# How deep a Si/SiGe superlattice survives ahead of an oxidation front

An oxidation front moves into a stack of alternating Si and SiGe layers. While it advances, silicon and germanium interdiffuse in the part it has not reached. The survival depth is the depth at which the composition wave has faded to $1/e$ of its initial amplitude when the front arrives. The derivation finds it for a front of constant speed, for a parabolic front, and for a front that passes from the first law to the second.

At each **Predict** prompt, write down an answer before reading on.

## Premises and conventions

1. The layers are flat, and the composition depends on the depth $z$ alone. Depth is counted in the original alloy, from the original surface $z=0$ inwards, so the swelling of the oxide does not enter it.
2. $x(z,t)$ is the fraction of lattice sites occupied by germanium. The number $N$ of sites per volume is the same in all layers.
3. Germanium atoms move with the flux $j=-ND\,\partial x/\partial z$. The interdiffusion coefficient $D$ is a constant: it depends neither on composition nor on depth nor on time.
4. At $t=0$ the stack has period $P$. Each period holds one layer of fraction $x_0$ and thickness $\eta P$, with $0<\eta<1$, and one layer of pure silicon.
5. The front is the plane $z=s(t)$, with $s(0)=0$ and $s$ increasing. It bounds the region altered by the reaction and by the germanium that the oxide rejects. Overlap of this pile-up with the stack is ignored: for $z>s(t)$ the composition is the one that an unbounded stack would have at the same time.

Premise 5 splits the problem in two. One part is the fading of an unbounded superlattice, and the other is the time at which the front arrives.

## Step 1. The equation for the composition

**Predict.** More germanium enters a thin slab than leaves it. Which derivative of $x$ measures the surplus?

The slab between $z$ and $z+dz$ gains $j(z)-j(z+dz)$ atoms per area and time. Conservation of germanium therefore reads

$$N\frac{\partial x}{\partial t}=-\frac{\partial j}{\partial z}.$$

Inserting the flux of premise 3, with $N$ and $D$ constant, gives

$$\frac{\partial x}{\partial t}=D\frac{\partial^2 x}{\partial z^2}.$$

The second derivative measures the surplus. Where the profile has a maximum this derivative is not positive, so a germanium peak cannot grow.

## Step 2. The period stays the same

Shift the whole initial profile by $P$. The profile is unchanged, and so is the diffusion equation. A bounded solution of this equation on the whole line is fixed by its bounded initial data. The shifted solution and the original one are therefore identical:

$$x(z+P,t)=x(z,t).$$

Diffusion can change the amplitude and the shape of the wave, but not its period. This permits a Fourier series with coefficients

$$c_n(t)=\frac1P\int_{z_0}^{z_0+P}x(z,t)\,e^{-iq_nz}\,dz,\qquad q_n=\frac{2\pi n}{P}.$$

The integrand has period $P$, so the starting point $z_0$ is free. In particular, $z_0=s(t)$ selects the period directly ahead of the front.

The fundamental part of the profile is $c_1e^{iq_1z}+c_{-1}e^{-iq_1z}$. Since $x$ is real, $c_{-1}$ is the complex conjugate of $c_1$. This part is a cosine of amplitude

$$a_1(t)=2|c_1(t)|,$$

which is called the fundamental contrast here.

## Step 3. The initial contrast

Let one SiGe layer extend from $z=b$ to $z=b+\eta P$. The silicon layer adds nothing to the integral, so

$$c_1(0)=\frac{x_0}{P}\int_b^{b+\eta P}e^{-2\pi iz/P}\,dz
=\frac{x_0\sin(\pi\eta)}{\pi}\,e^{-i\pi(2b/P+\eta)}.$$

The exponential has modulus 1, and $\sin(\pi\eta)$ is positive for $0<\eta<1$. Hence

$$a_1(0)=\frac{2x_0}{\pi}\sin(\pi\eta).$$

**Predict.** For fixed $x_0$ and $P$, which layer thickness gives the largest initial contrast?

The sine is largest at $\eta=1/2$, that is, for layers of equal thickness. The position $b$ affects the phase but not the amplitude.

## Step 4. The fading of the contrast

Differentiate $c_n$ at $t>0$, where the solution is smooth, and use the diffusion equation:

$$\frac{dc_n}{dt}=\frac DP\int_{z_0}^{z_0+P}\frac{\partial^2x}{\partial z^2}e^{-iq_nz}\,dz.$$

**Predict.** Two integrations by parts move both derivatives onto the exponential. What happens to the boundary terms?

The first integration gives

$$\int\frac{\partial^2x}{\partial z^2}e^{-iq_nz}dz=\left[\frac{\partial x}{\partial z}e^{-iq_nz}\right]_{z_0}^{z_0+P}+iq_n\int\frac{\partial x}{\partial z}e^{-iq_nz}dz,$$

and the second gives

$$\int\frac{\partial x}{\partial z}e^{-iq_nz}dz=\left[x\,e^{-iq_nz}\right]_{z_0}^{z_0+P}+iq_n\int x\,e^{-iq_nz}dz.$$

Both brackets vanish, because $x$, its derivative and the exponential take equal values at the two ends. The remaining factor is $(iq_n)^2=-q_n^2$, so that

$$\frac{dc_n}{dt}=-Dq_n^2c_n,\qquad c_n(t)=c_n(0)\,e^{-Dq_n^2t}.$$

The coefficients are continuous at $t=0$, so the sharp initial interfaces do not spoil the initial value. For $n=1$ this becomes

$$\frac{a_1(t)}{a_1(0)}=e^{-t/\tau},\qquad \tau=\frac{P^2}{4\pi^2D}.$$

The time $\tau$ is the lifetime of the fundamental contrast. It contains no property of the front.

**Predict.** How much shorter is the lifetime of the third harmonic?

The decay rate contains $q_n^2$, which is proportional to $n^2$. The third harmonic has the lifetime $\tau/9$. For equal layers its initial amplitude is one third of the fundamental one, because the integral of step 3 with $n=3$ has $3\pi$ in its denominator and a sine of modulus 1. At $t=\tau$ the ratio of the third amplitude to the first is therefore

$$\frac13\,\frac{e^{-9}}{e^{-1}}=\frac{e^{-8}}{3}.$$

## Step 5. From time to depth

Let $t_a(s)$ be the time at which the front arrives at depth $s$. By premise 5, the period that it meets there has evolved freely for exactly this time. The contrast is then multiplied by

$$A(s)=\frac{a_1(t_a(s))}{a_1(0)}=e^{-t_a(s)/\tau}.$$

The survival depth $s_*$ is defined by $A(s_*)=1/e$, which means

$$t_a(s_*)=\tau.$$

**The survival depth is the place where the front stands after one lifetime of the contrast.** This holds for each increasing front law $s(t)$ that reaches the time $\tau$.

### Constant speed

For $s=vt$ the arrival time is $t_a=s/v$. Insertion gives

$$A(s)=\exp\left(-\frac{4\pi^2Ds}{vP^2}\right),\qquad s_v=v\tau=\frac{vP^2}{4\pi^2D}.$$

The symbol $s_v$ denotes the survival depth at constant speed.

### Parabolic front

Now let $s=2L\sqrt{Dt}$, with a dimensionless constant $L$. Squaring and solving for the time gives $t_a=s^2/(4L^2D)$.

**Predict.** Will $D$ remain in the exponent when $A$ is written with $s$, $L$ and $P$?

The coefficient cancels:

$$\frac{t_a}{\tau}=\frac{4\pi^2D}{P^2}\,\frac{s^2}{4L^2D}=\frac{\pi^2s^2}{L^2P^2}.$$

Therefore

$$A(s)=\exp\left(-\frac{\pi^2s^2}{L^2P^2}\right),\qquad s_p=\frac{LP}{\pi},$$

where $s_p$ is the survival depth of the parabolic front.

The cancellation does not make the depth independent of interdiffusion. If the front obeys $s^2=Kt$ with a parabolic constant $K$ set by the oxidation, then $K=4L^2D$ and $L=\sqrt{K/(4D)}$. In these terms

$$s_p=\frac{P}{2\pi}\sqrt{\frac KD}.$$

At fixed $K$, a fourfold $D$ halves the survival depth.

## Step 6. A front that slows down

Take a front whose time per unit depth is the sum of a constant term and a term that grows with depth:

$$\frac{dt_a}{ds}=\frac1v+\frac{2s}{K}.$$

Here $v$ is the speed at the start. Integration from the surface, where $t_a=0$, gives the linear-parabolic law

$$t_a(s)=\frac sv+\frac{s^2}{K}.$$

**Predict.** The two arrival times add. How do the two contrast factors combine?

Times stand in the exponent, so the factors multiply. With $s_v=v\tau$ and $s_p^2=K\tau$,

$$A(s)=\exp\left(-\frac{s}{s_v}\right)\exp\left(-\frac{s^2}{s_p^2}\right).$$

The survival depth obeys

$$\frac{s_*^2}{s_p^2}+\frac{s_*}{s_v}-1=0.$$

Its positive root, with the numerator made rational, is

$$s_*=\frac{2s_v}{1+\sqrt{1+4s_v^2/s_p^2}}.$$

Two limits check the formula. For $s_p\to\infty$ the square root tends to 1, and $s_*\to s_v$. For $s_v\to\infty$ the square root grows as $2s_v/s_p$, and $s_*\to s_p$.

Both terms $s_*/s_v$ and $s_*^2/s_p^2$ are positive and add up to 1. Each is below 1, so $s_*$ is smaller than $s_v$ and smaller than $s_p$.

## Step 7. Use the result

**Predict.** The period is halved while $D$, $v$ and $K$ stay fixed. What happens to the two limiting depths?

The lifetime falls to one quarter. The constant-speed depth $s_v=v\tau$ also falls to one quarter, while the parabolic depth $s_p=\sqrt{K\tau}$ falls to one half. Counted in periods, $s_v/P$ is halved and $s_p/P$ stays the same.

**Predict.** A stack of thickness $H$ is to keep at least $1/e$ of its contrast until the front has crossed it. What is the smallest period?

The condition is $t_a(H)\le\tau$. Solving it for the period gives

$$P\ge2\pi\sqrt{D\,t_a(H)}.$$

**Predict.** The stack is held at the process temperature for a time $t_0$ before oxidation starts. How does this change the survival depth relative to the original contrast?

The contrast has then faded for $t_0+t_a$ on arrival. The condition becomes $t_a(s_*)=\tau-t_0$. At constant speed the depth is $v(\tau-t_0)$ for $t_0<\tau$. For $t_0\ge\tau$ no depth satisfies the criterion beyond the surface.

**Predict.** Does a hotter process shorten or lengthen the constant-speed depth?

Let $v$ and $D$ follow Arrhenius laws with activation energies $E_v$ and $E_D$ and constant prefactors. With $k_B$ the Boltzmann constant and $T$ the absolute temperature, $s_v$ is proportional to $\exp[(E_D-E_v)/(k_BT)]$, and

$$\frac{d\ln s_v}{dT}=\frac{E_v-E_D}{k_BT^2}.$$

For $E_D>E_v$ heating shortens the survival depth: interdiffusion then gains more from the heat than the front does. For $E_D<E_v$ heating lengthens it.

## Numerical illustration: a model stack in steam

Consider a model Si/Si$_{1-x_0}$Ge$_{x_0}$ stack with $x_0=$ 0.3 and a period of 10 nm, oxidised in steam at 800 °C. The layers are assumed to be equally thick, so $\eta=$ 0.5. The kinetic parameters at this temperature are also assumed:

| Assumed parameter | Value |
|---|---|
| Interdiffusion coefficient $D$ | 10⁻⁴ nm²/s |
| Initial front speed $v$ | 0.02 nm/s |
| Parabolic constant $K$, for alloy depth | 5 nm²/s |

The results below belong to this model.

**Lifetime.** From $\tau=P^2/(4\pi^2D)$, the fundamental contrast has a lifetime of 2.53 × 10⁴ s.

**Limiting depths.** A front that kept its initial speed would give $s_v=$ 507 nm. A purely parabolic front would have $L=$ 112 and give $s_p=$ 356 nm.

**Predict.** Where does the survival depth of the slowing front lie relative to these two values?

It lies below both. The formula of step 6 gives $s_*=$ 252 nm, or 25.2 periods.

**Contrast at that depth.** The germanium fraction starts with a fundamental amplitude of 0.191. When the front arrives at $s_*$, the amplitude is 0.0703. The third harmonic then has 1.12 × 10⁻⁴ times the amplitude of the fundamental.

**Predict.** At half the survival depth, is the contrast factor above or below $e^{-1/2}$?

Halving the depth halves the linear term of the exponent but quarters the quadratic one. The exponent's magnitude is therefore less than one half, and the factor is above $e^{-1/2}$. For this stack the front meets 0.688 of the initial contrast at a depth of 126 nm, compared with $e^{-1}=$ 0.368 at $s_*$.

The contrast factor $A(s)$ is plotted against the depth $s$ for the slowing front and its two limiting laws, with $P=$ 10 nm, $D=$ 10⁻⁴ nm²/s, $v=$ 0.02 nm/s and $K=$ 5 nm²/s held fixed. Each curve crosses the line $1/e$ at its survival depth: the slowing front first, at $s_*$, then the parabolic front at $s_p$ and the front of constant speed at $s_v$. Near the surface the curve of the slowing front follows the constant-speed curve, and with growing depth it falls away below it.

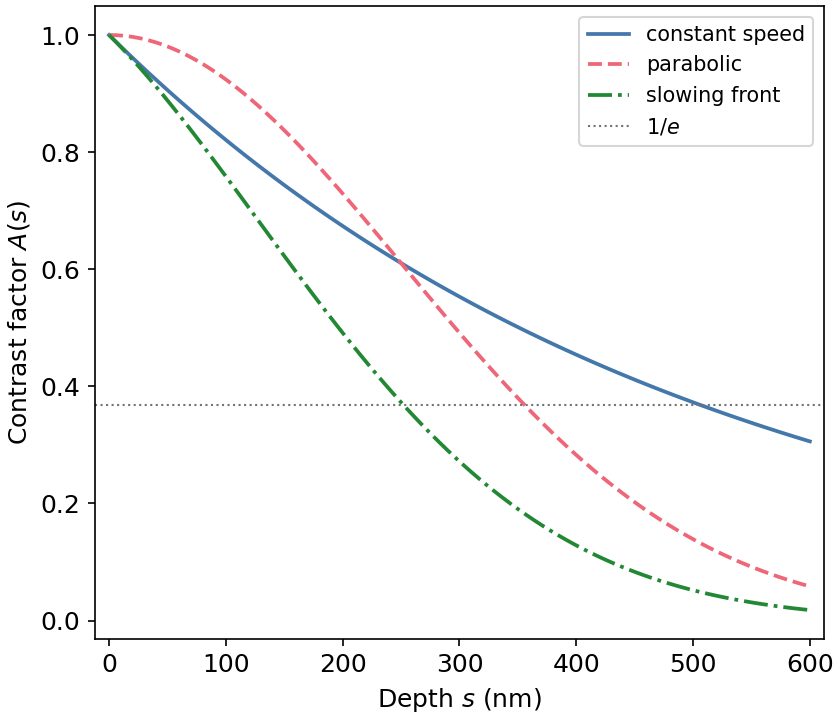

